# Circuit quantisation of a Josephson junction and its zero-point fluctuations

## The circuit and the conventions

A Josephson junction of critical current $I_c$ connects a node to ground. The total capacitance between node and ground, that of the junction plus that of a shunt, is $C$. The node has voltage $V$ and carries the charge $Q=CV$. A source can feed a current $I(t)$ into the node. The elementary charge $e$ is positive, and $h=2\pi\hbar$.

The node flux $\Phi$ is defined by $\dot\Phi=V$. Flux and charge have the dimensionless forms

$$\varphi=\frac{2e}{\hbar}\Phi,\qquad n=\frac{Q}{2e}.$$

With this sign, $n$ rises by one when an electron pair leaves the node. We take the Josephson relations as premises: with a suitable zero of $\Phi$, the variable $\varphi$ is the phase difference across the junction, and the supercurrent from node to ground is $I_c\sin\varphi$. No dissipative current flows. Kirchhoff's current law then gives

$$\dot\Phi=\frac{Q}{C},\qquad \dot Q=-I_c\sin\varphi+I(t). \tag{1}$$

Both derivations let $\varphi$ range over the whole real line. The charging energy and the Josephson energy are defined as

$$E_C=\frac{e^2}{2C},\qquad E_J=\frac{\hbar I_c}{2e}.$$

To first order in $\varphi$ the junction current is $I_c\varphi=\Phi/L_J$, the current of an inductor with

$$L_J=\frac{\hbar}{2eI_c}=\frac{\hbar^2}{4e^2E_J}.$$

The replacement of $\sin\varphi$ by $\varphi$, or of $\cos\varphi$ by $1-\varphi^2/2$, is called the harmonic limit. The plasma frequency, the characteristic impedance and the resistance quantum for pairs are defined as

$$\omega_p=\frac{1}{\sqrt{L_JC}},\qquad Z=\sqrt{\frac{L_J}{C}},\qquad R_Q=\frac{h}{4e^2}.$$

> **Predict.** One of $\omega_p$ and $Z$ depends on the product $E_JE_C$ and the other on the ratio $E_C/E_J$. Which is which?

Insert $C=e^2/2E_C$ and the expression for $L_J$. The product is $L_JC=\hbar^2/(8E_JE_C)$ and the ratio is $L_J/C=\hbar^2E_C/(2e^4E_J)$. Since $R_Q/\pi=\hbar/2e^2$,

$$\hbar\omega_p=\sqrt{8E_JE_C},\qquad \frac{\pi Z}{R_Q}=\sqrt{\frac{2E_C}{E_J}}. \tag{2}$$

These two identities follow from the definitions, and they translate between energies and circuit elements. Each route has to supply the quantum content: the commutator, the Hamiltonian, the excitation energy, and the zero-point fluctuations $\varphi_{\rm zpf}$ and $n_{\rm zpf}$, defined as the standard deviations of $\varphi$ and $n$ in the ground state.

## Route A: canonical quantisation and ladder operators

### A1. The Lagrangian

Switch off the source. Eliminating $Q$ from (1) and multiplying by $\hbar/2e$ gives

$$C\left(\frac{\hbar}{2e}\right)^2\ddot\varphi+E_J\sin\varphi=0. \tag{3}$$

> **Predict.** With $\varphi$ as the coordinate, does the capacitor supply the kinetic or the potential energy? With which sign does the cosine enter the Lagrangian?

The capacitor's energy $CV^2/2$ contains $\dot\varphi^2$, so it is the kinetic term. The work done on the junction is

$$\int I_c\sin\varphi\;V\,dt=E_J\int\sin\varphi\,d\varphi=-E_J\cos\varphi+\text{constant},$$

a function of the coordinate, so it is the potential term. Kinetic minus potential energy is

$$\mathcal L=\frac C2\left(\frac{\hbar\dot\varphi}{2e}\right)^2+E_J\cos\varphi .$$

Its Euler–Lagrange equation is (3), as required.

### A2. The momentum and the Hamiltonian

> **Predict.** The coordinate is dimensionless, so its momentum has the dimension of $\hbar$. Which circuit quantity multiplies $\hbar$?

Differentiate, and use $V=\hbar\dot\varphi/2e$:

$$p=\frac{\partial\mathcal L}{\partial\dot\varphi}=C\left(\frac{\hbar}{2e}\right)^2\dot\varphi=\frac{\hbar}{2e}\,CV=\hbar n .$$

The momentum is $\hbar$ times the charge in units of $2e$. Solving for the velocity gives $\dot\varphi=4e^2n/(\hbar C)=8E_Cn/\hbar$. Hence $p\dot\varphi=8E_Cn^2$, the kinetic term is half of this, and the Legendre transform $H=p\dot\varphi-\mathcal L$ is

$$H=4E_Cn^2-E_J\cos\varphi . \tag{4}$$

The factor 4 arises because $E_C$ is defined with the charge $e$, whereas $n$ counts charges $2e$.

Now impose the canonical rule $[\varphi,p]=i\hbar$. Division by $\hbar$ gives

$$[\varphi,n]=i, \tag{5}$$

which is realised on wavefunctions $\psi(\varphi)$ by $n=-i\,\partial/\partial\varphi$. No term of (4) contains a product of $\varphi$ and $n$, so no choice of operator ordering arises.

### A3. The harmonic limit

Expand the cosine about $\varphi=0$ to second order and drop the constant $-E_J$:

$$H_2=4E_Cn^2+\tfrac12E_J\varphi^2 .$$

For any positive number $s$, define $a=\varphi/(2s)+isn$. Equation (5) gives $[a,a^\dagger]=1$, and the inverse relations are

$$\varphi=s\,(a+a^\dagger),\qquad n=\frac{i}{2s}\,(a^\dagger-a). \tag{6}$$

Substitution into $H_2$ yields

$$H_2=\left(\frac{E_Js^2}{2}+\frac{E_C}{s^2}\right)(aa^\dagger+a^\dagger a)+\left(\frac{E_Js^2}{2}-\frac{E_C}{s^2}\right)(a^2+a^{\dagger2}).$$

> **Predict.** The number $s$ is still free. Which choice makes the eigenstates of $a^\dagger a$ the eigenstates of $H_2$?

The operators $a^2$ and $a^{\dagger2}$ change the eigenvalue of $a^\dagger a$ by two, so their coefficient must vanish. This requires

$$s^4=\frac{2E_C}{E_J}.$$

Each term in the first bracket then equals $\sqrt{E_JE_C/2}$. With $aa^\dagger+a^\dagger a=2a^\dagger a+1$,

$$H_2=\sqrt{8E_JE_C}\,\left(a^\dagger a+\tfrac12\right).$$

The eigenvalues of $a^\dagger a$ are $m=0,1,2,\dots$, so the levels are equally spaced by $\sqrt{8E_JE_C}$. By (2), this spacing is $\hbar\omega_p$.

### A4. The ground state

> **Predict.** The ground state obeys $a|0\rangle=0$. Of the four terms in $(a+a^\dagger)^2$, which has a nonzero expectation value in it?

It is $aa^\dagger$, with expectation value 1. Both $\varphi$ and $n$ have zero mean, and (6) gives $\langle\varphi^2\rangle=s^2$ and $\langle n^2\rangle=1/(4s^2)$. Therefore

$$\varphi_{\rm zpf}=\left(\frac{2E_C}{E_J}\right)^{1/4},\qquad n_{\rm zpf}=\left(\frac{E_J}{32E_C}\right)^{1/4}. \tag{7}$$

The second identity in (2) turns the first of these into $\varphi_{\rm zpf}^2=\pi Z/R_Q$, which completes Route A.

The product $\varphi_{\rm zpf}\,n_{\rm zpf}=1/2$ is the least that the uncertainty relation for (5) allows. The charging term and the inductive term each contribute $\hbar\omega_p/4$ to the ground-state energy. Written for wavefunctions, $a|0\rangle=0$ reads $\varphi\psi_0/(2s)+s\,\psi_0'=0$, with the solution

$$\psi_0(\varphi)\propto\exp\left(-\frac{\varphi^2}{4\varphi_{\rm zpf}^2}\right).$$

## Route B: the driven circuit and the fluctuation–dissipation theorem

This route starts again from (1), with the source switched on. It uses no Lagrangian, no postulated commutator and no ladder operators.

### B1. The commutator from Kirchhoff's law

Take $\Phi$ and $Q$ to be operators whose Heisenberg equations, $\dot A=(i/\hbar)[H_{\rm tot},A]$, are the circuit equations (1) for any prescribed current $I(t)$. Let the source couple to the flux,

$$H_{\rm tot}=H-\Phi\,I(t),$$

where the circuit's own Hamiltonian $H$ is still unknown.

> **Predict.** At what rate must a current source change the energy of the circuit? Does this coupling, with its minus sign, give that rate?

The rate must be the power $IV$. Since $\Phi$ commutes with the coupling, $\dot\Phi=(i/\hbar)[H,\Phi]$, and so

$$\dot H=\frac{i}{\hbar}[-\Phi I,H]=I\,\frac{i}{\hbar}[H,\Phi]=I\dot\Phi=IV .$$

The coupling delivers the required power. Next write the Heisenberg equation of the charge:

$$\dot Q=\frac{i}{\hbar}[H,Q]-\frac{i}{\hbar}[\Phi,Q]\,I(t).$$

> **Predict.** Compare this with the second equation in (1). What does agreement for every $I(t)$ demand of $[\Phi,Q]$?

In (1) the coefficient of $I(t)$ is 1. Thus $-(i/\hbar)[\Phi,Q]=1$, or

$$[\Phi,Q]=i\hbar,\qquad [\varphi,n]=\frac{2e}{\hbar}\cdot\frac{1}{2e}\,[\Phi,Q]=i .$$

The commutator (5) has come out as a consequence of current conservation at the node.

### B2. The Hamiltonian from the equations of motion

The remaining terms of (1) require

$$\frac{i}{\hbar}[H,\Phi]=\frac QC,\qquad \frac{i}{\hbar}[H,Q]=-I_c\sin\frac{2e\Phi}{\hbar}.$$

The commutator just found implies $[Q^2,\Phi]=-2i\hbar Q$ and $[f(\Phi),Q]=i\hbar f'(\Phi)$. The first requirement is therefore met by a term $Q^2/2C$. The second is met by a term $f(\Phi)$ with $f'=I_c\sin(2e\Phi/\hbar)$, that is, $f=-E_J\cos\varphi$. Together,

$$H=\frac{Q^2}{2C}-E_J\cos\varphi=4E_Cn^2-E_J\cos\varphi .$$

The difference between two solutions would commute with both $\Phi$ and $Q$. On the premise that the circuit has no further degree of freedom, such an operator is a constant, so (4) is recovered up to the zero of energy.

### B3. The response to a weak current

In the harmonic limit, (1) becomes

$$C\ddot\Phi+\frac{\Phi}{L_J}=I(t).$$

Because this equation is linear, the mean flux obeys it too, whatever the state. Use the complex drive $I(t)=I_0e^{-i(\omega+i\eta)t}$ with $\eta>0$, which grows from zero in the distant past and so selects the causal response. The susceptibility, defined by $\langle\Phi\rangle=\chi I$, is

$$\chi=\frac{1}{C\,[\omega_p^2-(\omega+i\eta)^2]}=\frac Z2\left[\frac{1}{\omega_p-\omega-i\eta}+\frac{1}{\omega_p+\omega+i\eta}\right],$$

where the partial fractions use $1/(C\omega_p)=Z$. Its imaginary part is

$$\operatorname{Im}\chi=\frac Z2\left[\frac{\eta}{(\omega-\omega_p)^2+\eta^2}-\frac{\eta}{(\omega+\omega_p)^2+\eta^2}\right].$$

> **Predict.** The circuit contains no resistor. Does the area under $\operatorname{Im}\chi$ at positive frequencies vanish as $\eta\to0$?

It stays finite, because the peak at $\omega_p$ grows in height as it narrows. Each term integrates to an arctangent, and

$$\int_0^\infty\operatorname{Im}\chi\,d\omega=Z\arctan\frac{\omega_p}{\eta}\;\longrightarrow\;\frac{\pi Z}{2}.$$

Write $\chi''$ for the limit of $\operatorname{Im}\chi$ as $\eta\to0$, taken before any further integration. For $\omega>0$ the second term vanishes in this limit and the first becomes a delta function:

$$\chi''(\omega)=\frac{\pi Z}{2}\,\delta(\omega-\omega_p). \tag{8}$$

The power absorbed from a weak drive is proportional to $\omega\chi''(\omega)$. By Fermi's golden rule, the ground state absorbs where $\hbar\omega$ equals the excitation energy of a state to which $\Phi$ connects it. Equation (8) has a single line, so that excitation energy is $\hbar\omega_p$, which is $\sqrt{8E_JE_C}$ by (2).

### B4. From response to fluctuation

The fluctuation–dissipation theorem applies to a system in thermal equilibrium at temperature $T$ that responds linearly to a perturbation $-\Phi I(t)$. It gives the symmetrised flux spectrum, normalised here so that its integral over positive $\omega$ is the variance:

$$S_\Phi(\omega)=\frac{\hbar}{\pi}\coth\left(\frac{\hbar\omega}{2k_BT}\right)\chi''(\omega).$$

In equilibrium the means are constant in time, so the linearised equations (1) give $\langle Q\rangle=0$ and $\langle\Phi\rangle=0$. The variances are thus the mean squares.

> **Predict.** The relation $Q=C\dot\Phi$ fixes the charge spectrum. Will the charge variance rise or fall with $Z$?

A time derivative multiplies a spectrum by $\omega^2$, so $S_Q=C^2\omega^2S_\Phi$. Integrate both spectra with (8), and use $C\omega_p=1/Z$:

$$\langle\Phi^2\rangle=\frac{\hbar Z}{2}\coth\frac{\hbar\omega_p}{2k_BT},\qquad \langle Q^2\rangle=\frac{\hbar}{2Z}\coth\frac{\hbar\omega_p}{2k_BT}. \tag{9}$$

At fixed $\omega_p$ and $T$, the flux variance rises with $Z$ and the charge variance falls. As $T\to0$ the equilibrium state becomes the ground state and the hyperbolic cotangent tends to 1. Converting to $\varphi$ and $n$,

$$\varphi_{\rm zpf}^2=\frac{4e^2}{\hbar^2}\,\frac{\hbar Z}{2}=\frac{\pi Z}{R_Q},\qquad n_{\rm zpf}^2=\frac{1}{4e^2}\,\frac{\hbar}{2Z}=\frac{R_Q}{4\pi Z}. \tag{10}$$

By (2) these equal $\sqrt{2E_C/E_J}$ and $\sqrt{E_J/32E_C}$. Their square roots are the fluctuations (7), which completes Route B.

The routes agree at nonzero temperature as well. In level $m$, Route A gives $\langle\varphi^2\rangle=s^2(2m+1)$, and the Boltzmann average of $2m+1$ is $\coth(\hbar\omega_p/2k_BT)$, the factor in (9).

## Both routes for a shunted junction

Take a model of an aluminium junction shunted as in a transmon, with a total capacitance of 70 fF and an assumed critical current of 30 nA. No measured property of aluminium enters, and the results are those of the model.

Route A works with the energies. Here $E_C/h$ is 0.277 GHz and $E_J/h$ is 14.9 GHz, so $E_J/E_C$ is 53.8. Route B works with the circuit elements. Here $L_J$ is 11.0 nH and $Z$ is 396 Ω, to be compared with $R_Q$, which is 6453 Ω.

| Quantity | Route A, from $E_J$ and $E_C$ | Route B, from $L_J$ and $C$ |
|---|---|---|
| $\omega_p/2\pi$ in GHz | 5.74 | 5.74 |
| $\varphi_{\rm zpf}$ in rad | 0.439 | 0.439 |
| $n_{\rm zpf}$ | 1.14 | 1.14 |

The standard deviation of the charge exceeds one pair, while that of the phase is less than half a radian. At an assumed temperature of 20 mK, the variances (9) exceed their zero-point values by the fraction $2/(e^{\hbar\omega_p/k_BT}-1)$, which is 2.1 × 10⁻⁶.

> **Predict.** Quadruple $C$ at fixed $I_c$. What happens to the three entries of each column?

The inductance is unchanged, so $\omega_p$ and $Z$ both halve. By (10), $\varphi_{\rm zpf}$ falls by a factor $\sqrt2$ and $n_{\rm zpf}$ rises by the same factor.

## What each route assumes

### Shared premises

Both routes describe the circuit by one flux and one charge, with a constant capacitance, a sinusoidal current–phase relation and no dissipative current. Both let the phase range over the real line. These premises underlie the Hamiltonian (4) and the commutator (5). The level spacing $\hbar\omega_p$ and the fluctuations (7) and (10) need the harmonic limit in addition, and the fluctuations refer to the ground state.

### The premises of Route A

Route A takes $\mathcal L$ to be kinetic minus potential energy. This fixes its scale, which (3) leaves open: a constant multiple of $\mathcal L$ has the same equation of motion but a different momentum. The route then postulates $[\varphi,p]=i\hbar$. It needs no source and no thermal state, and it delivers the whole harmonic spectrum and the ground-state wavefunction.

### The premises of Route B

Route B assumes that the circuit equations hold as Heisenberg equations and that a prescribed current couples through $-\Phi I(t)$. Here the power $IV$ fixes the energy scale, and the commutator is derived. For the fluctuations the route adds causal linear response and thermal equilibrium, the conditions of the fluctuation–dissipation theorem. In the harmonic limit it delivers the thermal variances (9) without constructing a wavefunction.

### The size of the harmonic premise

> **Predict.** The first term dropped from the potential is $-E_J\varphi^4/24$. How does its expectation value depend on $E_J$?

It is independent of $E_J$, because $E_J\varphi_{\rm zpf}^4=2E_C$. Collecting the terms with two raising and two lowering operators gives $\langle m|(a+a^\dagger)^4|m\rangle=6m^2+6m+3$. To first order in the quartic term, the levels are

$$E_m=-E_J+\hbar\omega_p\left(m+\tfrac12\right)-\frac{E_C}{12}\,(6m^2+6m+3).$$

Hence $E_1-E_0=\hbar\omega_p-E_C$ and $E_2-E_1=\hbar\omega_p-2E_C$. The Hellmann–Feynman theorem applied to (4) gives the ground-state charge variance to the same order:

$$\langle n^2\rangle=\frac14\frac{\partial E_0}{\partial E_C}=n_{\rm zpf}^2-\frac1{16}.$$

The lowest transition energy and the charge variance thus fall by the same fraction,

$$\frac{E_C}{\hbar\omega_p}=\frac{1}{16\,n_{\rm zpf}^2}=\frac{\varphi_{\rm zpf}^2}{4}=\frac{\pi Z}{4R_Q}.$$

This fraction is small when $Z\ll R_Q$, or equivalently $E_J\gg E_C$. For the model it is 4.8 per cent.

### The premise of a phase on the real line

> **Predict.** Suppose instead that $\varphi$ and $\varphi+2\pi$ label the same state, so that wavefunctions are periodic. Can (5) be kept as it stands?

It cannot, because multiplication by $\varphi$ turns a periodic function into a nonperiodic one. The coupling $-\Phi I(t)$ of Route B is nonperiodic for the same reason. With $n=-i\,\partial/\partial\varphi$, the relation that acts within the periodic functions is $[n,e^{i\varphi}]=e^{i\varphi}$.

The eigenfunctions of $n$ are then $e^{ik\varphi}$ with integer $k$, and $e^{\pm i\varphi}$ shifts $k$ by $\pm1$. With no offset charge on the node, (4) has the matrix elements

$$H_{kl}=4E_Ck^2\,\delta_{kl}-\frac{E_J}{2}\,(\delta_{k,l+1}+\delta_{k,l-1}).$$

Diagonalising this matrix for $-12\le k,l\le12$ uses neither the harmonic limit nor a phase on the real line. For the model it gives the last column below, with $\langle n^2\rangle$ obtained from the Hellmann–Feynman theorem.

| Quantity | Harmonic limit | First order in the quartic term | Full cosine, periodic phase |
|---|---|---|---|
| $(E_1-E_0)/h$ in GHz | 5.743 | 5.467 | 5.451 |
| $(E_2-E_1)/h$ in GHz | 5.743 | 5.190 | 5.135 |
| $\sqrt{\langle n^2\rangle}$ in the ground state | 1.139 | 1.111 | 1.110 |

The harmonic result of both routes lies above the last column by 5.4 per cent for the lowest transition frequency and by 2.6 per cent for the charge fluctuation. In each of the three rows, the first-order quartic term accounts for more than four fifths of the difference.

The two lowest transition energies, in units of $\hbar\omega_p$, are plotted against the critical current at the fixed capacitance of 70 fF, with the model's 30 nA marked. As $I_c$, and with it $E_J/E_C$, grows, both approach the harmonic result of the two routes from below, and the first-order curves merge with those of the full cosine. At small $I_c$ the first-order term still describes $E_1-E_0$ well, but it misses much of the fall of $E_2-E_1$.

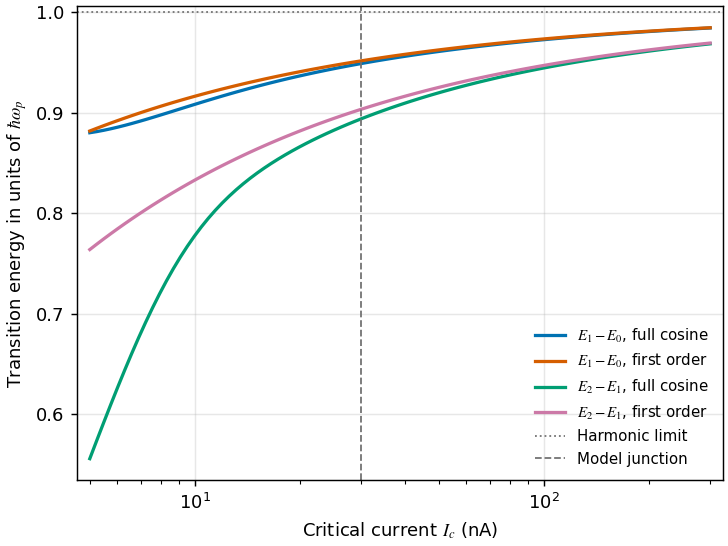

